# Relaxation against correlation in a 1s² shell

**Student:** Koopmans' theorem freezes the orbital and Hartree–Fock (HF) omits correlation. Why should two such different errors nearly cancel in a 1s binding energy?

**Lecturer:** We can calculate both. Premises: two nonrelativistic electrons in a spin singlet, a fixed point nucleus of charge $Z$, and hartree atomic units. The binding energy BE is the energy of the 1s¹ ion minus that of the 1s² ion, both in their ground states. HF means one doubly occupied orbital, whose expansion in powers of $1/Z$ I take as a premise.

Measure lengths in units of $1/Z$ and set $\lambda=1/Z$. Then
$$H=Z^2\left(H_0+\frac{\lambda}{r_{12}}\right),\qquad H_0=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac1{r_i}\right).$$
The ground state of $H_0$ is $\psi_0=\phi_0(r_1)\phi_0(r_2)$ with $\phi_0=e^{-r}/\sqrt\pi$ and energy $-1$. This level is isolated and spatially nondegenerate, so Kato–Rellich perturbation theory gives a power series at small $\lambda$:
$$E=-Z^2+E_1Z+E_2+O(1/Z).$$

**Student:** So $E_2$ doesn't depend on $Z$. How do you get it without summing over excited states?

## One functional for both calculations

**Lecturer:** Write $\Psi=\psi_0F$ with real $F$. Since $(H_0+1)\psi_0=0$,
$$(H_0+1)\psi_0F=-\frac1{2\psi_0}\sum_i\nabla_i\cdot(\psi_0^2\nabla_iF).$$
Multiply by $\psi_0F$ and integrate by parts. The energy becomes
$$\frac{E}{Z^2}=-1+\frac{\int\psi_0^2\left[\tfrac12\sum_i|\nabla_iF|^2+\lambda F^2/r_{12}\right]}{\int\psi_0^2F^2}.$$
Put $F=1+\lambda f+\lambda^2f_2+\dots$. First order gives $E_1=\int\psi_0^2/r_{12}$. Second order gives
$$J[f]=\tfrac12\int\psi_0^2\sum_i|\nabla_if|^2+2\int\psi_0^2f\left(\frac1{r_{12}}-E_1\right).$$
The function $f_2$ drops out: its gradient enters the squared term at order $\lambda^3$ or later, and so does its product with $\lambda(1/r_{12}-E_1)$. The true $f$ gives $E_2=J[f]$, and the variational principle gives $E_2\le J[f]$ for a trial $f$. Hence $E_2=\min J$.

**Student:** And $E_1$?

**Lecturer:** By Newton's shell theorem, the potential of the density $\phi_0^2$ is
$$v(r)=\frac1r\int_0^r4x^2e^{-2x}dx+\int_r^\infty4xe^{-2x}dx=\frac1r-\left(1+\frac1r\right)e^{-2r}.$$
Its average is $E_1=\int_0^\infty4r^2e^{-2r}v\,dr=5/8$.

## The Hartree–Fock part

**Student:** HF has its own energy series, though. Does your functional still apply?

**Lecturer:** Yes, with a restricted $f$. The HF orbital is proportional to $\phi_0(1+\lambda g+\dots)$. Its product gives $f=g(r_1)+g(r_2)$, and the term $g(r_1)g(r_2)$ belongs to $f_2$. For radial $g$,
$$J=4\int_0^\infty r^2e^{-2r}g'^2dr+16\int_0^\infty r^2e^{-2r}g\left(v-\tfrac58\right)dr.$$
Setting the variation to zero gives
$$\left(r^2e^{-2r}g'\right)'=2r^2e^{-2r}\left(v-\tfrac58\right).$$
Integrating from 0, where the bracket on the left vanishes,
$$g'=\frac{10r^2-6r-3+(8r^2+12r+3)e^{-2r}}{16r^2}.$$
The quadratic part of $J$ is nonnegative, so this stationary point is a minimum. A nonradial variation doesn't change that, because the source $v-5/8$ is radial.

At a minimum of a quadratic plus a linear term, the linear term is minus twice the quadratic one. Therefore
$$E_2^{\rm HF}=-\int\phi_0^2|\nabla g|^2d^3r=-4\int_0^\infty r^2e^{-2r}g'^2dr.$$

**Student:** Can that integral be done in closed form?

**Lecturer:** Square the numerator of $g'$. The result is $-\frac1{64}\int_0^\infty\sum_kp_k(r)e^{-kr}dr$, with
$$\begin{aligned}p_2&=100r^2-120r-24+36/r+9/r^2,\\p_4&=160r^2+144r-132-108/r-18/r^2,\\p_6&=64r^2+192r+192+72/r+9/r^2.\end{aligned}$$
The nonnegative powers integrate to $52/27$. For the others use
$$\int_0^\infty\sum_kc_k\frac{e^{-kr}}r\,dr=-\sum_kc_k\ln k,\qquad\int_0^\infty\sum_kd_k\frac{e^{-kr}}{r^2}\,dr=\sum_kd_kk\ln k.$$
These hold when $\sum c_k=0$ and $\sum d_k=\sum kd_k=0$, and our coefficients satisfy all three conditions. They contribute $18\ln(4/3)$, so
$$E_2^{\rm HF}=-\frac{13}{432}-\frac9{32}\ln\frac43.$$
This is −0.1110 hartree.

## Where relaxation enters

**Student:** I still don't see relaxation. You've only found a total energy.

**Lecturer:** Let $\bar h$ be the one-electron energy of the HF orbital and $\bar J$ its Coulomb repulsion. Then $E^{\rm HF}=2\bar h+\bar J$ and $\varepsilon=\bar h+\bar J$, so
$$-\varepsilon=\bar h-E^{\rm HF}.$$
That is the binding energy with the remaining orbital frozen. The relaxed one-electron ion has energy $-Z^2/2$. The relaxation energy is thus $R=\bar h+Z^2/2$.

The gradient identity for one electron gives, at order $Z^0$,
$$R=\tfrac12\int\phi_0^2|\nabla g|^2d^3r=-\tfrac12E_2^{\rm HF}.$$
Consequently
$$-\varepsilon=\frac{Z^2}2-\frac58Z-\frac32E_2^{\rm HF}+O(1/Z).$$

**Student:** Why three halves? The HF energy has just one $E_2^{\rm HF}$.

**Lecturer:** One whole $E_2^{\rm HF}$ comes from $-E^{\rm HF}$, and another half from the frozen orbital's excess energy $R$. Test it with a single exponential. Take $g=\kappa r$, for which $J=\kappa^2-5\kappa/8$. The minimum is at $\kappa=5/16$ and gives $J=-25/256$. The relaxation is $\kappa^2/2=25/512$, half of $25/256$, as required.

The relaxation integrand $2r^2e^{-2r}g'^2$, whose area is $R$ at order $Z^0$, is plotted against $r$ for the HF orbital and for the single exponential with $\kappa=5/16$. The HF curve is lower near the nucleus and higher farther out, so its maximum lies at a larger distance than that of the single exponential.

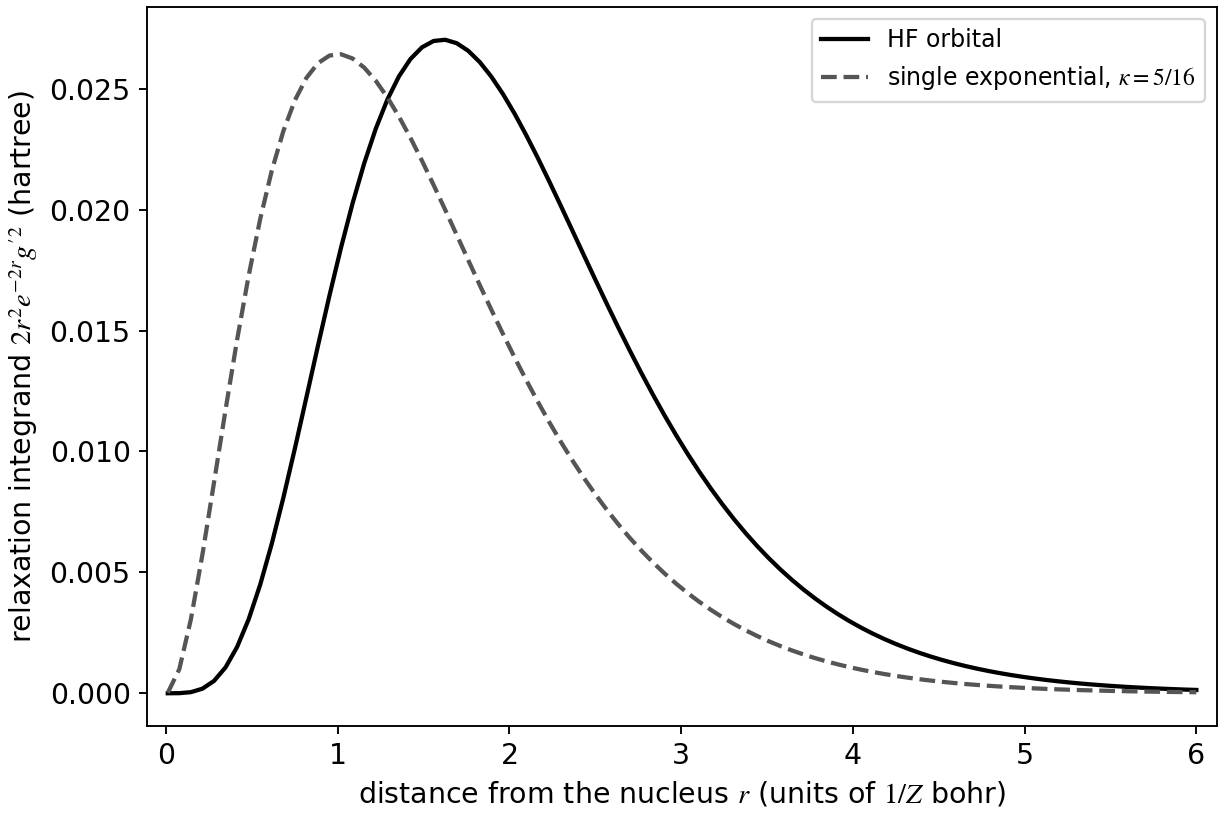

## The correlated part

**Student:** Now the correlation. The one-electron ion has none, so it must all come from the 1s² state.

**Lecturer:** Right. Define $C=E^{\rm HF}-E$, so that at this order $C=E_2^{\rm HF}-E_2$. Then
$$\mathrm{BE}=-\varepsilon-R+C=\frac{Z^2}2-\frac58Z-E_2+O(1/Z).$$
For $E_2$ we must let $f$ depend on the interelectronic distance. Use $s=r_1+r_2$, $t=r_1-r_2$ and $u=r_{12}$. Integrating out the orientation leaves $8\pi^2r_1r_2u\,dr_1dr_2du=\pi^2u(s^2-t^2)\,ds\,dt\,du$. For $f$ even in $t$, we double the region $0\le t\le u\le s$.

The chain rule, with the cosines between $\mathbf r_1$, $\mathbf r_2$ and $\mathbf r_1-\mathbf r_2$, gives
$$\tfrac12\sum_i|\nabla_if|^2=f_s^2+f_t^2+f_u^2+\frac{2f_u\left[s(u^2-t^2)f_s+t(s^2-u^2)f_t\right]}{u(s^2-t^2)}.$$

**Student:** Which trial functions?

**Lecturer:** Monomials $s^at^bu^c$ with $a,c\le3$ and $b=0$ or 2. Omit the constant, because it leaves $J$ unchanged. Every integral reduces to
$$L(a,b,c)=\int_0^\infty ds\int_0^sdu\int_0^udt\,e^{-2s}s^at^bu^c=\frac{(a+b+c+2)!}{2^{a+b+c+3}(b+1)(b+c+2)}.$$
For two monomials with exponents $(a,b,c)$ and $(a',b',c')$, let $A=a+a'$, $B=b+b'$ and $D=c+c'$. The quadratic form has the matrix elements
$$\begin{aligned}K=2\{&aa'[L(A,B,D+1)-L(A-2,B+2,D+1)]\\&+bb'[L(A+2,B-2,D+1)-L(A,B,D+1)]\\&+cc'[L(A+2,B,D-1)-L(A,B+2,D-1)]\\&+(ac'+a'c)[L(A,B,D+1)-L(A,B+2,D-1)]\\&+(bc'+b'c)[L(A+2,B,D-1)-L(A,B,D+1)]\}.\end{aligned}$$
A bracket with a zero prefactor is omitted. The source vector has the elements
$$q=2\left\{L(a+2,b,c)-L(a,b+2,c)-\tfrac58[L(a+2,b,c+1)-L(a,b+2,c+1)]\right\}.$$
For coefficients $\mathbf x$, $J=\mathbf x^TK\mathbf x+2\mathbf q^T\mathbf x$. Its minimum is at $\mathbf x=-K^{-1}\mathbf q$, which gives the bound
$$E_2\le\tilde E_2=-\mathbf q^TK^{-1}\mathbf q.$$
The value of $\tilde E_2$ is −0.15764 hartree. Stopping the powers of $s$ at 2 gives −0.15763 hartree.

**Student:** It's still a bound. Can you claim a cancellation from that?

**Lecturer:** For the trial value, yes. For $C$ itself the bound gives a lower limit. The relaxation is $R=$ 0.0555 hartree. The trial correlation energy $\tilde C=E_2^{\rm HF}-\tilde E_2$ is 0.0466 hartree, and $C\ge\tilde C$ at this order. The difference is
$$R-\tilde C=\tilde E_2-\tfrac32E_2^{\rm HF},$$
or 0.0089 hartree. That is less than a fifth of $R$. A lower $E_2$ would reduce $R-C$ further, and the upper bound alone doesn't exclude a change of sign.

**Student:** So a heavier nucleus doesn't improve the cancellation in hartree?

**Lecturer:** Not at this order. Both $R$ and $C$ are independent of $Z$ there, while the leading binding energy grows as $Z^2$.

## Illustration: C⁴⁺

**Student:** Then put in carbon with two electrons left.

**Lecturer:** Set $Z=6$, so that removing one electron takes C⁴⁺ to C⁵⁺. Drop the $O(1/Z)$ terms and use $\tilde E_2$ for the correlated energy:

| Quantity through order $Z^0$ | Value (eV) |
|---|---:|
| Frozen-orbital binding energy, $-\varepsilon$ | 392.29 |
| Relaxation, $R$ | 1.51 |
| Trial correlation, $\tilde C$ | 1.27 |
| Binding energy, $-\varepsilon-R+\tilde C$ | 392.05 |

Relaxation lowers the frozen-orbital value and correlation raises it again. The net shift is -0.24 eV.